## Least hydrogen supply for reducing an FeO scale

### Problem

A steel chamber part carries a dense FeO scale of thickness $d=$ 2000 nm on an area $A=$ 0.5 m². The scale is to be reduced to iron at $T=$ 1000 K by

$$\mathrm{FeO(s)+H_2(g)\rightarrow Fe(s)+H_2O(g)}.$$

The feed is argon with hydrogen and some water vapour. The following data hold.

- The mole fraction of H₂ and H₂O together in the feed is $x=$ 0.05.
- The water fraction within H₂ + H₂O is $y_0=$ 0.02.
- The total molar flow is $\dot n=$ 0.001 mol/s.
- The standard reaction Gibbs energy at this temperature is assumed to be $\Delta G^\circ=$ 6 kJ/mol, with both gases referred to the same standard pressure.
- The cubic cell of rock-salt FeO has $a=$ 4.334 Å (compiled value, Jindřich Kolorenč 2008, room temperature presumed). The thickness $d$ refers to the same temperature.

Take FeO as stoichiometric, both solids as pure phases of unit activity, and the gases as ideal. Oxygen leaves the scale as water vapour alone, and the steel exchanges neither hydrogen nor oxygen with the gas. The chamber initially holds argon. Gas elements move and mix without separating H₂ from H₂O.

Find

1. the least amount $n_{\min}$ of H₂ + H₂O that removes all oxygen from the scale,
2. the least time for which the feed must flow,
3. the feed water fraction at which the least amount is twice that for a dry feed.

### Solution

**Equilibrium limit.** Let $y$ be the water fraction within H₂ + H₂O. The ratio of partial pressures is then $p_{\mathrm{H_2O}}/p_{\mathrm{H_2}}=y/(1-y)$, whatever the argon content. The reaction Gibbs energy is

$$\Delta G=\Delta G^\circ+RT\ln\frac{y}{1-y}.$$

Reduction requires $\Delta G<0$. With $K=\exp(-\Delta G^\circ/RT)$, this means $y/(1-y)<K$, or

$$y<y_{\mathrm{eq}}=\frac{K}{1+K}.$$

**Oxygen balance.** Each oxygen atom removed turns one H₂ into one H₂O, so the amount of H₂ + H₂O is conserved. A gas element that enters with $y_0<y_{\mathrm{eq}}$ can gain water from the scale until it reaches $y_{\mathrm{eq}}$. Mixing elements with $y\le y_{\mathrm{eq}}$ again gives $y\le y_{\mathrm{eq}}$. If $n$ moles of H₂ + H₂O have been supplied and $\bar y$ is their mean final water fraction, counted over the gas that has left and the gas still in the chamber, the oxygen removed is

$$n_{\mathrm O}=n(\bar y-y_0)\le n(y_{\mathrm{eq}}-y_0).$$

Hence

$$\boxed{\,n\ge n_{\min}=\frac{n_{\mathrm O}}{K/(1+K)-y_0},\qquad y_0<\frac{K}{1+K}\,}$$

For $y_0\ge K/(1+K)$ the feed cannot reduce the oxide, whatever its amount.

**The bound can be reached.** Seal $n$ moles of the feed's H₂ + H₂O, with their argon, over the scale at constant temperature and pressure. After removal of $\xi$ moles of oxygen, $y=y_0+\xi/n$. The total amount of gas is constant, so up to a constant the Gibbs energy is

$$G(\xi)=\xi\,\Delta G^\circ+nRT\,[\,y\ln y+(1-y)\ln(1-y)\,].$$

Its derivatives are

$$\frac{dG}{d\xi}=\Delta G^\circ+RT\ln\frac{y}{1-y},\qquad \frac{d^2G}{d\xi^2}=\frac{RT}{n\,y(1-y)}>0.$$

The minimum therefore lies at $y=y_{\mathrm{eq}}$, where $\xi=n(y_{\mathrm{eq}}-y_0)$. For $n=n_{\min}$ this is $\xi=n_{\mathrm O}$: equilibrium is reached just as the last oxide disappears.

**Oxygen in the scale.** The ions of the rock-salt cell occupy eight sites on a grid of spacing $a/2$, with Fe and O alternating. The cell thus holds four oxygen ions, and the molar volume is

$$V_{\mathrm m}=\frac{N_{\mathrm A}a^3}{4}.$$

This gives $V_{\mathrm m}=$ 12.3 cm³/mol. The scale volume is $Ad=$ 1 cm³, so $n_{\mathrm O}=Ad/V_{\mathrm m}=$ 0.0816 mol.

**1. Least amount.** The exponent is $\Delta G^\circ/RT=$ 0.722, the units J/mol cancelling. Hence $K=$ 0.486 and $y_{\mathrm{eq}}=$ 0.327. The usable rise in water fraction is $y_{\mathrm{eq}}-y_0=$ 0.307, and

$$n_{\min}=\frac{n_{\mathrm O}}{y_{\mathrm{eq}}-y_0}$$

equals **0.266 mol** of H₂ + H₂O. Of this, $(1-y_0)n_{\min}=$ 0.260 mol is H₂. The supply exceeds $n_{\mathrm O}$ because hydrogen must remain in the gas to keep $y$ from passing $y_{\mathrm{eq}}$.

**2. Least time.** The feed delivers H₂ + H₂O at the rate $x\dot n$, so

$$t\ge\frac{n_{\min}}{x\dot n}.$$

With mol divided by mol/s, the least time is **5310 s**.

**3. Effect of feed water.** A dry feed needs $n_{\mathrm O}/y_{\mathrm{eq}}=$ 0.249 mol. The need doubles when

$$\frac{1}{y_{\mathrm{eq}}-y_0}=\frac{2}{y_{\mathrm{eq}}},\qquad\text{so}\qquad y_0=\frac{y_{\mathrm{eq}}}{2}.$$

This is a feed water fraction of **0.164**. The numerical answers to all three parts rest on the assumed $\Delta G^\circ$ and are results of this model scale.

The least amount $n_{\min}$ climbs ever more steeply as the feed water fraction $y_0$ rises towards $y_{\mathrm{eq}}=$ 0.327, and it crosses twice the dry-feed value at $y_{\mathrm{eq}}/2$. The curve shows $n_{\min}$ against $y_0$ for the scale of 2000 nm on 0.5 m², with $T=$ 1000 K and the assumed $\Delta G^\circ=$ 6 kJ/mol held fixed.

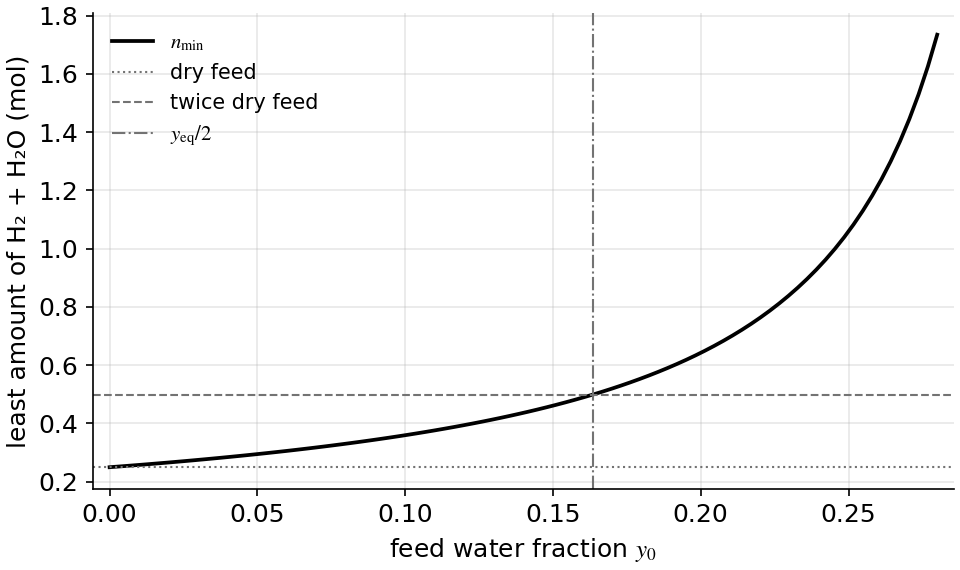

